# The Edwards–Wilkinson interface width and Family–Vicsek scaling

## 1. Premises

An interface is described by a single-valued height $h(\mathbf x,t)$ above a $d$-dimensional substrate. The substrate is a box of side $L$ with periodic boundaries, and the interface starts flat, $h(\mathbf x,0)=0$. The height obeys the Edwards–Wilkinson equation

$$\frac{\partial h}{\partial t}=\nu\nabla^2h+\eta(\mathbf x,t), \tag{1}$$

with a constant $\nu>0$. The noise $\eta$ has zero mean and strength $2D$, which means

$$\langle\eta(\mathbf x,t)\,\eta(\mathbf x',t')\rangle=2D\,\delta^d(\mathbf x-\mathbf x')\,\delta(t-t'). \tag{2}$$

Angle brackets denote the average over the noise. In $d=1$ we keep every Fourier mode that fits the box. In $d\ge2$ we remove the modes whose wave number exceeds a fixed cutoff $\Lambda$, with $\Lambda L\gg1$.

The width $W$ is the root-mean-square deviation of the height from its instantaneous spatial mean $\bar h(t)$:

$$W^2(L,t)=\left\langle\frac1{L^d}\int\left[h(\mathbf x,t)-\bar h(t)\right]^2d^dx\right\rangle. \tag{3}$$

## 2. Solving for one mode

> **Predict before reading on.** Equation (1) is linear and has constant coefficients. Which variables decouple it, and how does the decay rate of a ripple depend on its wavelength?

Plane waves are eigenfunctions of the Laplacian, so Fourier amplitudes decouple the equation. Our convention is

$$h(\mathbf x,t)=\sum_{\mathbf q}h_{\mathbf q}(t)\,e^{i\mathbf q\cdot\mathbf x},\qquad h_{\mathbf q}=\frac1{L^d}\int h\,e^{-i\mathbf q\cdot\mathbf x}\,d^dx,$$

and likewise for $\eta$. Periodicity requires $\mathbf q=2\pi\mathbf n/L$, where $\mathbf n$ has integer components. The amplitude at $\mathbf q=0$ is $\bar h$, which definition (3) subtracts. Parseval's theorem then gives

$$W^2=\sum_{\mathbf q\ne0}\langle|h_{\mathbf q}|^2\rangle. \tag{4}$$

The Laplacian multiplies each amplitude by $-q^2$, with $q=|\mathbf q|$. In the transform of (2), the spatial delta function removes one of the two integrals, and the other gives $L^d\delta_{\mathbf q\mathbf q'}$ against a prefactor $L^{-2d}$. Hence

$$\frac{dh_{\mathbf q}}{dt}=-\lambda_qh_{\mathbf q}+\eta_{\mathbf q},\qquad\langle\eta_{\mathbf q}(t)\,\eta^*_{\mathbf q'}(t')\rangle=\frac{2D}{L^d}\,\delta_{\mathbf q\mathbf q'}\,\delta(t-t'), \tag{5}$$

with $\lambda_q=\nu q^2$. Doubling the wavelength makes a ripple decay four times more slowly.

> **Predict.** Noise feeds a mode while relaxation drains it. Does its variance approach a limit at the rate $\lambda_q$ or at the rate $2\lambda_q$?

Multiply the first equation of (5) by $e^{\lambda_qt}$ and integrate from the flat start:

$$h_{\mathbf q}(t)=\int_0^te^{-\lambda_q(t-s)}\,\eta_{\mathbf q}(s)\,ds.$$

The squared modulus is a double integral over times $s$ and $s'$. Averaging produces $\delta(s-s')$, so the two exponentials merge:

$$\langle|h_{\mathbf q}|^2\rangle=\frac{2D}{L^d}\int_0^te^{-2\lambda_q(t-s)}\,ds=\frac{D}{L^d\lambda_q}\left(1-e^{-2\lambda_qt}\right). \tag{6}$$

The rate is $2\lambda_q$. For $\mathbf q=0$ the same integral gives $\langle\bar h^2\rangle=2Dt/L^d$: the mean height performs a random walk, which does not enter the width.

Insert (6) into (4) and define the length $\ell=\sqrt{2\nu t}$:

$$W^2=\frac{D}{\nu L^d}\sum_{\mathbf q\ne0}\frac{1-e^{-q^2\ell^2}}{q^2}. \tag{7}$$

Modes with $q\ell\gg1$ have reached their stationary variance. Modes with $q\ell\ll1$ still have a variance that grows linearly in time.

## 3. The width in one dimension

> **Predict.** The box has a smallest nonzero wave number. What happens to $W$ once $\ell$ is much larger than $L$, and which power of $L$ results?

In $d=1$ the modes $n$ and $-n$ contribute equally. With $\varepsilon=2\pi\ell/L$, equation (7) becomes

$$W^2=\frac{DL}{2\pi^2\nu}\sum_{n=1}^\infty\frac{1-e^{-n^2\varepsilon^2}}{n^2}. \tag{8}$$

Each exponential is at most $e^{-\varepsilon^2}$, so the sum differs from $\sum n^{-2}=\pi^2/6$ by a fraction of at most $e^{-\varepsilon^2}$. For $\ell\gg L$ the width therefore saturates at

$$\boxed{W_{\rm sat}^2=\frac{DL}{12\,\nu}} \tag{9}$$

> **Predict.** At early times $\varepsilon\ll1$. Expanding each exponential in (8) to first order would give $W^2\propto t$. Is that step allowed?

It is not allowed: every term would become $\varepsilon^2$, and the sum would diverge. At any $t>0$ the modes with $n>1/\varepsilon$ lie outside the range of that expansion. Instead, write (8) as a Riemann sum with spacing $\varepsilon$:

$$W^2=\frac{D\ell}{\pi\nu}\;\varepsilon\sum_{n=1}^\infty g(n\varepsilon),\qquad g(u)=\frac{1-e^{-u^2}}{u^2}. \tag{10}$$

Since $g(u)=\int_0^1e^{-su^2}ds$, the function decreases from $g(0)=1$. Each term $\varepsilon g(n\varepsilon)$ thus lies between the integrals of $g$ over the intervals of length $\varepsilon$ to its right and to its left. Adding these inequalities gives

$$\int_0^\infty g\,du-\varepsilon\;\le\;\varepsilon\sum_{n=1}^\infty g(n\varepsilon)\;\le\;\int_0^\infty g\,du.$$

The integral belongs to the family

$$G(p,m)=\int_0^\infty\frac{1-e^{-u^m}}{u^p}\,du,\qquad1<p<m+1.$$

Integrate by parts. The boundary term is proportional to $u^{1-p}(1-e^{-u^m})$, which vanishes at infinity because $p>1$ and at zero because $p<m+1$. The substitution $v=u^m$ turns what remains into Euler's gamma integral:

$$G(p,m)=\frac{m}{p-1}\int_0^\infty u^{m-p}e^{-u^m}du=\frac1{p-1}\,\Gamma\!\left(1-\frac{p-1}{m}\right). \tag{11}$$

Here we need $G(2,2)=\Gamma(1/2)=\sqrt\pi$. Equation (10) then tends to $D\ell/(\sqrt\pi\,\nu)$, that is,

$$\boxed{W^2=D\sqrt{\frac{2t}{\pi\nu}}\qquad(\ell\ll L)} \tag{12}$$

By the two inequalities, the full sum falls short of (12) by a fraction of at most $\varepsilon/\sqrt\pi=2\sqrt\pi\,\ell/L$. The size of the box has dropped out of the growth law.

## 4. Family–Vicsek scaling

The width is said to obey Family–Vicsek scaling if

$$W(L,t)=L^\alpha f\!\left(\frac{t}{L^z}\right), \tag{13}$$

where $f(y)$ tends to a constant for large $y$ and is proportional to $y^\beta$ for small $y$. This defines the roughness exponent $\alpha$, the dynamic exponent $z$ and the growth exponent $\beta$.

> **Predict.** If the early width does not depend on $L$, are the three exponents independent? What are their values for equation (8)?

For small argument, (13) gives $W\propto L^{\alpha-z\beta}t^\beta$. Independence of $L$ forces

$$\beta=\alpha/z.$$

To read off the values, put $\varepsilon^2=8\pi^2\nu t/L^2$ into (8):

$$W^2=\frac{DL}{\nu}\,\Phi\!\left(\frac{\nu t}{L^2}\right),\qquad\Phi(y)=\frac1{2\pi^2}\sum_{n=1}^\infty\frac{1-e^{-8\pi^2n^2y}}{n^2}. \tag{14}$$

This has the form (13) at all times, with $\alpha=1/2$ and $z=2$. Results (9) and (12) state that $\Phi\to1/12$ for large $y$ and $\Phi\simeq\sqrt{2y/\pi}$ for small $y$. Thus $\beta=1/4$, in agreement with $\alpha/z$.

Plotted as $\nu W^2/(DL)$ against $\nu t/L^2$, the widths for all $L$, $D$ and $\nu$ fall on the single curve $\Phi$. Its two asymptotes cross where (12) equals (9), at

$$t_\times=\frac{\pi L^2}{288\,\nu}.$$

The plot below shows $\Phi(y)$ from (14) on logarithmic axes, together with the growth law (12) and the saturation value (9), which cross at $y=\nu t_\times/L^2$ = 0.0109. The curve first rises with slope $2\beta=1/2$ and then levels off at $1/12$. It stays below both asymptotes, and at $t_\times$ the squared width has reached 74% of its saturated value.

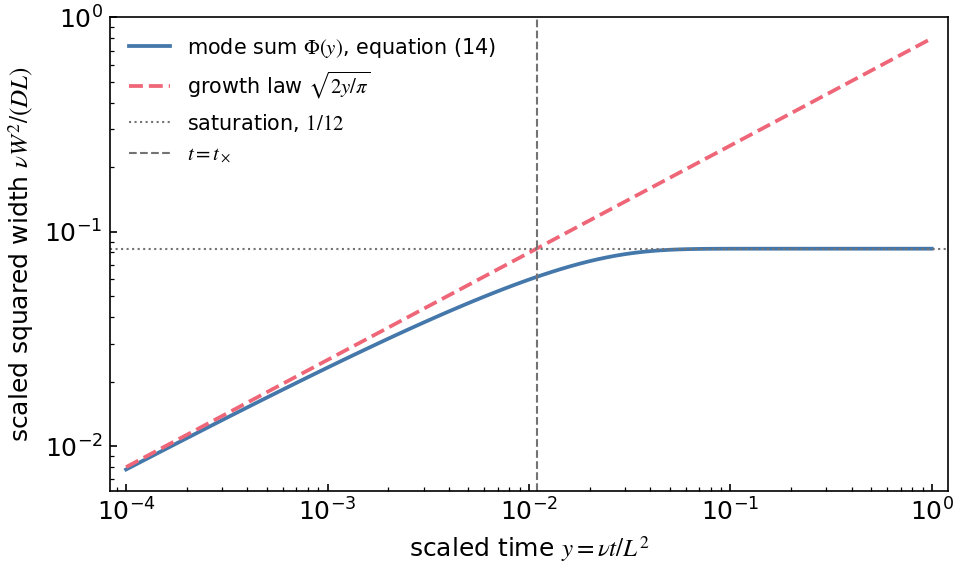

## 5. Other dimensions

For general $d$, with $n=|\mathbf n|$ and $N=\Lambda L/2\pi$, equation (7) reads

$$W^2=\frac{DL^{2-d}}{4\pi^2\nu}\sum_{0<n\le N}\frac{1-e^{-n^2\varepsilon^2}}{n^2}, \tag{15}$$

where the sum runs over lattice vectors $\mathbf n$.

> **Predict.** The prefactor suggests $\alpha=(2-d)/2$. Would the width in three dimensions then shrink as the box grows? Look for another place where $L$ enters.

The size also enters through $N$. The number of modes in a shell grows as $n^{d-1}dn$, while the terms fall as $n^{-2}$. The sum therefore has a limit as $N\to\infty$ for $d<2$ and diverges for $d\ge2$.

To separate the cases, replace each term by the integral over its unit cell. The derivative of the summand with respect to $n$ is $-2[1-(1+v)e^{-v}]/n^3$, with $v=n^2\varepsilon^2$, and its magnitude is at most $2/n^3$ at any time. The error per term is thus of order $n^{-3}$. Cells cut by the inner and outer boundaries add errors of order $1$ and $N^{d-3}$ to the sum. With the prefactor included, the total error in $W^2$ is at most of order $DL/\nu$ in $d=1$, is bounded by a constant times $D/\nu$ in $d=2$, and vanishes as $L\to\infty$ in $d\ge3$.

Up to that error,

$$W^2\simeq\frac{Dc_d}{\nu}\int_{2\pi/L}^{\Lambda}q^{d-3}\left(1-e^{-q^2\ell^2}\right)dq,\qquad c_d=\frac{2\pi^{d/2}}{(2\pi)^d\,\Gamma(d/2)}. \tag{16}$$

The constant $c_d$ is the area of the unit sphere divided by $(2\pi)^d$, so $c_1=1/\pi$ and $c_2=1/(2\pi)$. For non-integer $d$ we take (16) as the definition of the model.

**Below two dimensions.** For $0<d<2$ we may send $\Lambda\to\infty$. Taking $L\to\infty$ and substituting $u=q\ell$ gives the growth law through $G(3-d,2)$. Taking $t\to\infty$ instead removes the exponential. The two results are

$$W^2\simeq\frac{Dc_d\,\Gamma(d/2)}{(2-d)\,\nu}\,(2\nu t)^{(2-d)/2},\qquad W_{\rm sat}^2\simeq\frac{Dc_d}{(2-d)\,\nu}\left(\frac L{2\pi}\right)^{2-d}.$$

In $d=1$ the first reproduces (12). The second gives $DL/(2\pi^2\nu)$, which differs from (9) by an error of the order $DL/\nu$ found above and has the same power of $L$. The exponents are

$$\boxed{\alpha=\frac{2-d}2,\qquad z=2,\qquad\beta=\frac{2-d}4\qquad(0<d<2)} \tag{17}$$

> **Predict.** Both $\alpha$ and $\beta$ tend to zero as $d\to2$. Does the width stay bounded there?

**Two dimensions.** The integrand of (16) is now $(1-e^{-q^2\ell^2})/q$. For $1/\Lambda\le\ell\le L/2\pi$, split the integral at $q=1/\ell$. Below this point the integrand is at most $q\ell^2$ and contributes at most $1/2$. Above it, $1/q$ contributes $\ln(\Lambda\ell)$, and the exponential subtracts less than $1/2$. At saturation the integral is $\ln(\Lambda L/2\pi)$. Hence

$$W^2=\frac{D}{4\pi\nu}\ln\!\left(2\nu\Lambda^2t\right)+O(D/\nu),\qquad W_{\rm sat}^2=\frac{D}{2\pi\nu}\ln(\Lambda L)+O(D/\nu). \tag{18}$$

The roughness is logarithmic: $W^2$ grows without bound, but more slowly than any positive power. The two logarithmic terms match at a time proportional to $L^2/\nu$, so $z=2$ still holds.

**Above two dimensions.** The integral converges at small $q$, and for $L\to\infty$

$$W_{\rm sat}^2\to\frac{Dc_d\,\Lambda^{d-2}}{(d-2)\,\nu}.$$

The width tends to a constant set by the cutoff. The negative values that (17) would give for $d>2$ do not describe it.

## 6. Step-edge diffusion: the Mullins–Herring variant

Consider a step of monatomic height on a surface with a square lattice of spacing $a$, at temperature $T$. The step runs along $x$ with period $L$ and starts straight. Now $h(x,t)$ is its displacement within the surface plane, positive where the upper terrace advances, so $d=1$. We treat $h$ as a continuous field and adopt three premises.

1. The free energy is $\mathcal F=\frac\sigma2\int(\partial_xh)^2dx$, with a constant step stiffness $\sigma$.
2. Atoms hop along the edge and do not leave it. Hops across the link between neighbouring sites are independent events with rates $w\,e^{\mp\Delta\mu/2k_BT}$ forward and backward, where $\Delta\mu$ is the rise in chemical potential across the link. We keep the mean current to first order in $\Delta\mu$ and evaluate its noise at $\Delta\mu=0$.
3. Further atoms may attach independently at a rate $r$ per site, regardless of the shape of the step. A step in equilibrium has $r=0$.

> **Predict.** Hopping conserves the number of atoms. How many spatial derivatives will the relaxation term carry?

One added atom increases $\int h\,dx$ by $a^2$. The chemical potential relative to the straight step is therefore

$$\mu=a^2\,\frac{\delta\mathcal F}{\delta h}=-a^2\sigma\,\partial_x^2h.$$

With $\Delta\mu=a\,\partial_x\mu$, the difference of the two hopping rates gives the mean atom current

$$J=-\frac{wa}{k_BT}\,\partial_x\mu=\frac{wa^3\sigma}{k_BT}\,\partial_x^3h.$$

The forward and backward hops across a link in a time $t$ are independent Poisson counts, so their difference has variance $2wt$. Different links are independent, and the Kronecker delta between links becomes $a\,\delta(x-x')$ in the continuum. The current thus carries a noise $\xi$ with

$$\langle\xi(x,t)\,\xi(x',t')\rangle=2wa\,\delta(x-x')\,\delta(t-t').$$

Each attachment advances one site by $a$. In a time $t$ this gives a mean advance $art$, which we subtract from $h$, and a variance $a^2rt$ per site. The same continuum rule yields a noise $\eta$ of the form (2) with $2D=ra^3$.

Conservation of atoms reads $\partial_th=-a^2\partial_x(J+\xi)+\eta$. Inserting $J$ gives the Mullins–Herring equation, with four derivatives:

$$\frac{\partial h}{\partial t}=-K\,\partial_x^4h-a^2\partial_x\xi+\eta,\qquad K=\frac{wa^5\sigma}{k_BT}. \tag{19}$$

> **Predict.** The relaxation rate is now $\lambda_q=Kq^4$, which sets $z=4$. Is that enough to fix $\alpha$, or do the two noises give different roughness?

The derivative in the hopping noise multiplies its Fourier amplitude by $iq$ and its covariance by $q^2$. The two noises are independent, so their covariances add. Equations (5) and (6) therefore apply with $D$ replaced by $D+D_cq^2$, where $D_c=wa^5$:

$$\langle|h_q|^2\rangle=\frac{D+D_cq^2}{LKq^4}\left(1-e^{-2Kq^4t}\right). \tag{20}$$

For $r=0$ the stationary variance is $D_c/(LKq^2)=k_BT/(\sigma Lq^2)$. Equipartition gives the same value: the pair of modes $\pm q$ has free energy $\sigma Lq^2|h_q|^2$, and its two real degrees of freedom hold $k_BT$ together.

Summing (20) over $q\ne0$ gives $W^2=W_2^2+W_4^2$. The index $p$ is the power of $1/q$ in the stationary variance, with $p=2$ for hopping and $p=4$ for attachment:

$$W_p^2=\frac{2A_pL^{p-1}}{(2\pi)^p}\sum_{n=1}^\infty\frac{1-e^{-n^4t/\tau}}{n^p},\qquad\tau=\frac{L^4}{32\pi^4K}. \tag{21}$$

The amplitudes are $A_2=D_c/K=k_BT/\sigma$ and $A_4=D/K$. Each part separately has the form (13), with $z=4$ and $\alpha=(p-1)/2$.

For $t\gg\tau$, the sums $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$ give

$$W_{2,\rm sat}^2=\frac{k_BT\,L}{12\,\sigma},\qquad W_{4,\rm sat}^2=\frac{DL^3}{720\,K}. \tag{22}$$

For early times define $\ell_4=(2Kt)^{1/4}$. Equation (21) is a Riemann sum in $u=q\ell_4$ with spacing $2\pi\ell_4/L$. Its integrand $(1-e^{-u^4})/u^p$ is continuous, bounded and smaller than $u^{-p}$, so the sum tends to the integral when $\ell_4\ll L$. This gives $W_p^2=A_p\ell_4^{\,p-1}G(p,4)/\pi$, and by (11)

$$W_2^2=\frac{\Gamma(3/4)}{\pi}\,\frac{k_BT}{\sigma}\,(2Kt)^{1/4},\qquad W_4^2=\frac{\Gamma(1/4)}{3\pi}\,\frac DK\,(2Kt)^{3/4}. \tag{23}$$

The relaxation law fixes $z$, but $\alpha$ and $\beta$ depend on the noise as well:

| Model in $d=1$ | $\alpha$ | $z$ | $\beta$ |
|---|---|---|---|
| Edwards–Wilkinson | 1/2 | 2 | 1/4 |
| Mullins–Herring, conserved hopping noise | 1/2 | 4 | 1/8 |
| Mullins–Herring, non-conserved attachment noise | 3/2 | 4 | 3/8 |

For the hopping part, the asymptotes in (22) and (23) cross at

$$t_\times=\frac1{2K}\left[\frac{\pi L}{12\,\Gamma(3/4)}\right]^4. \tag{24}$$

Dividing the two results in (22) and inserting $D$ and $K$ gives the relative weight of the noises at saturation:

$$\frac{W_{4,\rm sat}^2}{W_{2,\rm sat}^2}=\frac{rL^2}{120\,wa^2}. \tag{25}$$

## 7. Numerical illustration: a model step on Cu(100)

Take a step of period $L$ = 1000 nm at $T$ = 400 K, with $r=0$. We assume a site spacing $a$ = 0.25 nm and a stiffness $\sigma$ = 3 eV/nm. We also assume the hopping rate

$$w=\frac{k_B\Theta_D}{2\pi\hbar}\,e^{-E_a/k_BT},$$

with an assumed activation energy $E_a$ = 0.6 eV. The prefactor uses the Debye temperature of copper, $\Theta_D$ = 343 K (compiled value listed by Wikipedia). Because they rest on these assumptions, the results below belong to the model step.

The prefactor is 7.15 × 10¹² s⁻¹, which gives $w$ = 1.97 × 10⁵ s⁻¹. Equation (19) then yields $K$ = 1.67 × 10⁴ nm⁴/s, and the amplitude in (21) is $k_BT/\sigma$ = 0.0115 nm.

By (22), the saturated width is 0.979 nm. It contains neither $w$ nor $E_a$, which set the time scale instead. The variance of the slowest mode relaxes in $\tau$ = 1.92 × 10⁴ s, and the crossover time (24) is $t_\times$ = 6.22 × 10⁴ s.

> **Predict.** By what factor must the time increase to double the width during early growth? What would the factor be for equation (1)?

With $\beta=1/8$ the factor is $2^8$, compared with $2^4$ for the Edwards–Wilkinson exponent $\beta=1/4$. The first two times in the table differ by $2^8$.

| $t$ (s) | $\ell_4$ (nm) | $W$ from the sum (21) (nm) | $W$ from the growth law (23) (nm) |
|---|---|---|---|
| 1 | 13.5 | 0.246 | 0.246 |
| 256 | 54.1 | 0.492 | 0.492 |
| 60000 | 212 | 0.965 | 0.974 |
| 600000 | 376 | 0.979 | 1.30 |

In the first two rows the sum and the growth law agree to better than one part in a thousand, and the width doubles. The third row lies near $t_\times$. In the last row the sum has reached the saturated width to the same precision, while the growth law overshoots it.

> **Predict.** Double the period of this step. How do the saturated width and the crossover time change, and does attachment matter more or less?

With $\alpha=1/2$ the saturated width rises by $\sqrt2$, to 1.38 nm. With $z=4$ the crossover time rises by $2^4$, to 9.95 × 10⁵ s. By (25), attachment would contribute as much as hopping to the saturated $W^2$ at the rate $r=120\,wa^2/L^2$. This rate is 1.48 s⁻¹ per site for the original step and falls by a factor of four, to 0.369 s⁻¹ per site, for the step of doubled period.